# Optimum residence time for fluorine production from SF₆

## The balance

**Student:** A longer residence time gives electrons more time to break SF₆, and it also slows the pumping of F. Why should the F density ever fall?

**Lecturer:** Because slow pumping also means slow resupply, if the inlet density is held. Take a stirred, steady reactor of volume $V$:

- Every species is pumped out at rate $1/\tau$. Feed enters at $n_0/\tau$ per unit volume, so the flow is $Q=n_0V/\tau$.
- Feed dissociates at rate $k_d$, and each event releases $m$ F atoms in one lumped step.
- F is lost on surfaces at rate $k_w$ and returns neither as F nor as feed.
- $k_d$, $k_w$ and $n_0$ do not change with $\tau$.

For feed density $n$ and radical density $n_F$,

$$\frac{n_0-n}{\tau}=k_dn,\qquad m k_d n=\left(k_w+\frac1\tau\right)n_F .$$

Eliminating $n$ gives

$$y\equiv\frac{n_F}{m n_0}=\frac{k_d\tau}{1+k_d\tau}\cdot\frac{1}{1+k_w\tau}.$$

The first factor is the fraction of feed dissociated. The second is the fraction of F pumped out rather than lost on surfaces. The first rises with $\tau$ and the second falls.

## What dimensions can and cannot fix

**Student:** Two rates and one time: doesn't dimensional analysis hand us the optimum $1/\sqrt{k_dk_w}$?

**Lecturer:** It gives less. The quantities $n_F,n_0,k_d,k_w,\tau,m$ contain two dimensions, density and time, so four groups remain: $n_F/n_0$, $k_d\tau$, $k_w\tau$ and $m$. For the optimum it allows $\tau^*=\varphi(r)/\sqrt{k_dk_w}$ with $r=k_w/k_d$ and any function $\varphi$. The time $2/(k_d+k_w)$ would pass the same test. The balance has to decide:

$$\frac1y=1+r+\frac{1}{k_d\tau}+k_w\tau .$$

The last two terms have the constant product $r$, so their sum is smallest when they are equal. Hence $\varphi=1$ and

$$\tau^*=\frac{1}{\sqrt{k_dk_w}},\qquad n_F^*=\frac{m n_0k_d}{(\sqrt{k_d}+\sqrt{k_w})^2}.$$

At this point both fractions in $y$ equal $1/(1+\sqrt r)$. The optimum is where the dissociated fraction of the feed equals the pumped fraction of the radicals.

## Small and large parameters

**Student:** Which approximation do I use away from the peak?

**Lecturer:** Expand each factor with $1/(1+x)\approx1-x$ for small $x$, or $1/(1+x)\approx(1/x)(1-1/x)$ for large $x$. The other parameters stay fixed.

| Varied | Small: $y\approx$ | Large: $y\approx$ | Crossover |
|---|---|---|---|
| $\tau$ | $k_d\tau\,[1-(k_d+k_w)\tau]$ | $\frac{1}{k_w\tau}\left[1-\frac1\tau\left(\frac1{k_d}+\frac1{k_w}\right)\right]$ | $1/k_d$ and $1/k_w$ |
| $k_d$ | $\frac{k_d\tau}{1+k_w\tau}(1-k_d\tau)$ | $\frac{1}{1+k_w\tau}\left(1-\frac1{k_d\tau}\right)$ | $k_d=1/\tau$ |
| $k_w$ | $\frac{k_d\tau}{1+k_d\tau}(1-k_w\tau)$ | $\frac{k_d}{k_w(1+k_d\tau)}\left(1-\frac1{k_w\tau}\right)$ | $k_w=1/\tau$ |

The density is proportional to $n_0$ and to $m$, so neither has a crossover.

**Student:** Why two crossovers in $\tau$? The leading terms $k_d\tau$ and $1/(k_w\tau)$ meet once.

**Lecturer:** They meet at $\tau^*$, which is the geometric mean of $1/k_d$ and $1/k_w$. Their common height there is $1/\sqrt r$, while the true peak is

$$y^*=\frac{1}{(1+\sqrt r)^2}.$$

The ratio of true to extrapolated height is $\sqrt r/(1+\sqrt r)^2\le 1/4$. The intersection gives the right time but a height at least four times too large. When the two rates are far apart, a plateau lies between the crossovers: $y\approx1$ for $r\ll1$ and $y\approx1/r$ for $r\gg1$.

The peak itself has the limits

$$y^*\approx1-2\sqrt r\quad(r\ll1),\qquad y^*\approx\frac1r\left(1-\frac{2}{\sqrt r}\right)\quad(r\gg1),$$

with the crossover at $r=1$, where $y^*=1/4$. The corrections follow the square root of the rate ratio: halving the correction takes a fourfold change in $r$.

## How sharp is the optimum?

**Student:** If I miss $\tau^*$ by a factor of two, have I lost the benefit?

**Lecturer:** Put $s=\tau/\tau^*$. Then

$$\frac{y^*}{y}=1+\frac{\sqrt r}{(1+\sqrt r)^2}\left(s+\frac1s-2\right).$$

At $s=2$ the bracket is $1/2$ and its prefactor is at most $1/4$, so $y^*/y\le9/8$. Half height requires

$$s+\frac1s=4+\sqrt r+\frac1{\sqrt r}.$$

The right side is smallest at $r=1$, so the peak is narrowest there, with half-height points $s=3\pm2\sqrt2$.

## An inductively coupled silicon etcher

**Student:** Now give me numbers, with silicon consuming F.

**Lecturer:** Let a fraction $f$ of the wafer area $A$ be open silicon with F loss probability $\gamma$. For a Maxwellian gas with incident flux $n_F\bar v/4$,

$$k_w=k_c+\frac{\gamma\bar v fA}{4V},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m_F}},$$

where $k_c$ is the loss rate on all other surfaces.

The model reactor has $V=$ 0.03 m³ and a wafer of diameter 300 mm. The undissociated feed would have pressure 3 Pa at the assumed gas temperature 500 K, so $n_0=p_0/(k_BT)=$ 4.35 × 10¹⁴ cm⁻³. The F mass is 18.998 amu.

Further assumed values are $m=$ 2, $\gamma=$ 0.05, $k_c=$ 10 s⁻¹, electron density 2 × 10¹¹ cm⁻³ and dissociation coefficient 10⁻¹⁰ cm³/s. The product of the last two is $k_d=$ 20 s⁻¹. All results below belong to this model.

| Open fraction $f$ | $k_w$ (s⁻¹) | $\tau^*$ (ms) | $y^*$ | $n_F^*$ (cm⁻³) |
|---|---|---|---|---|
| 0 | 10 | 70.7 | 0.343 | 2.98 × 10¹⁴ |
| 0.2 | 14.4 | 58.9 | 0.293 | 2.54 × 10¹⁴ |
| 1 | 32.0 | 39.5 | 0.195 | 1.69 × 10¹⁴ |

The crossover $k_w=k_d$ falls at $f=$ 0.455. For the middle row, the crossovers in $\tau$ are $1/k_d=$ 50 ms and $1/k_w=$ 69.5 ms. Half height is reached at 10.1 ms and 345 ms.

The optimum needs a pumping speed $V/\tau^*=$ 0.509 m³/s and a feed flow of 494 sccm, with 1 sccm defined as 1 cm³ of ideal gas per minute at 273.15 K and 1 atm.

The dissociated fraction of the feed and the pumped fraction of the radicals cross at the residence time where their product $y$ peaks. All three are plotted against $\tau$ for the middle row, $f=$ 0.2, with $k_d=$ 20 s⁻¹ and $k_w=$ 14.4 s⁻¹ held fixed. To the left of $\tau^*$ too little feed is dissociated, and to the right too much F is lost on surfaces.

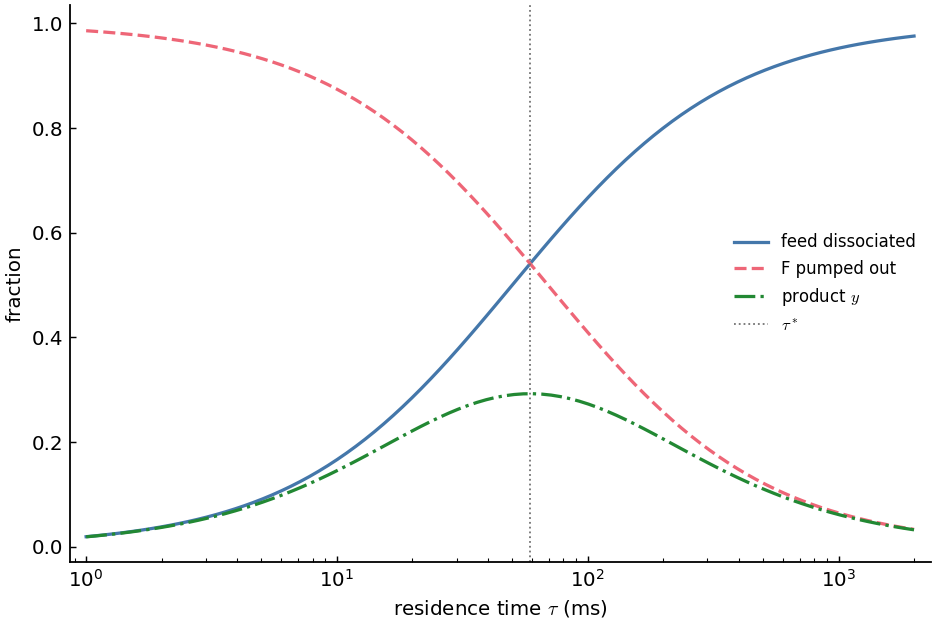

**Student:** Do the expansions survive contact with these values?

**Lecturer:** Compare them for the same middle row:

| $\tau$ | Leading term | With correction | Full $y$ |
|---|---|---|---|
| 2 ms | 0.0400 | 0.0372 | 0.0374 |
| 1 s | 0.0695 | 0.0612 | 0.0619 |

## Loading and the choice of control

**Student:** If I switch from a fully masked to a fully open wafer, must I retune?

**Lecturer:** Keeping the masked wafer's $\tau^*$ gives $s=$ 1.79 for the open wafer. Retuning multiplies its F density by 1.09. It does not remove the loading effect, because

$$\frac{\partial\ln y}{\partial\ln k_w}=-\frac{k_w\tau}{1+k_w\tau}.$$

At the optimum this slope is $-\sqrt r/(1+\sqrt r)$, or −0.459 for the middle row. A shorter $\tau$ weakens the loading effect, at the price of F density once $\tau<\tau^*$.

**Student:** Suppose I hold the feed flow and close the throttle valve. Do I still find a peak?

**Lecturer:** No. Then $n_0=Q\tau/V$ grows with $\tau$, and

$$n_F=\frac{mQ}{V}\,\frac{k_d\tau^2}{(1+k_d\tau)(1+k_w\tau)},\qquad
\frac{d\ln n_F}{d\ln\tau}=\frac1{1+k_d\tau}+\frac1{1+k_w\tau}>0 .$$

With $k_d$ and $k_w$ still constant, the density rises steadily towards $mQ/(Vk_w)$. The optimum belongs to fixed inlet density, where flow and pumping speed are changed together.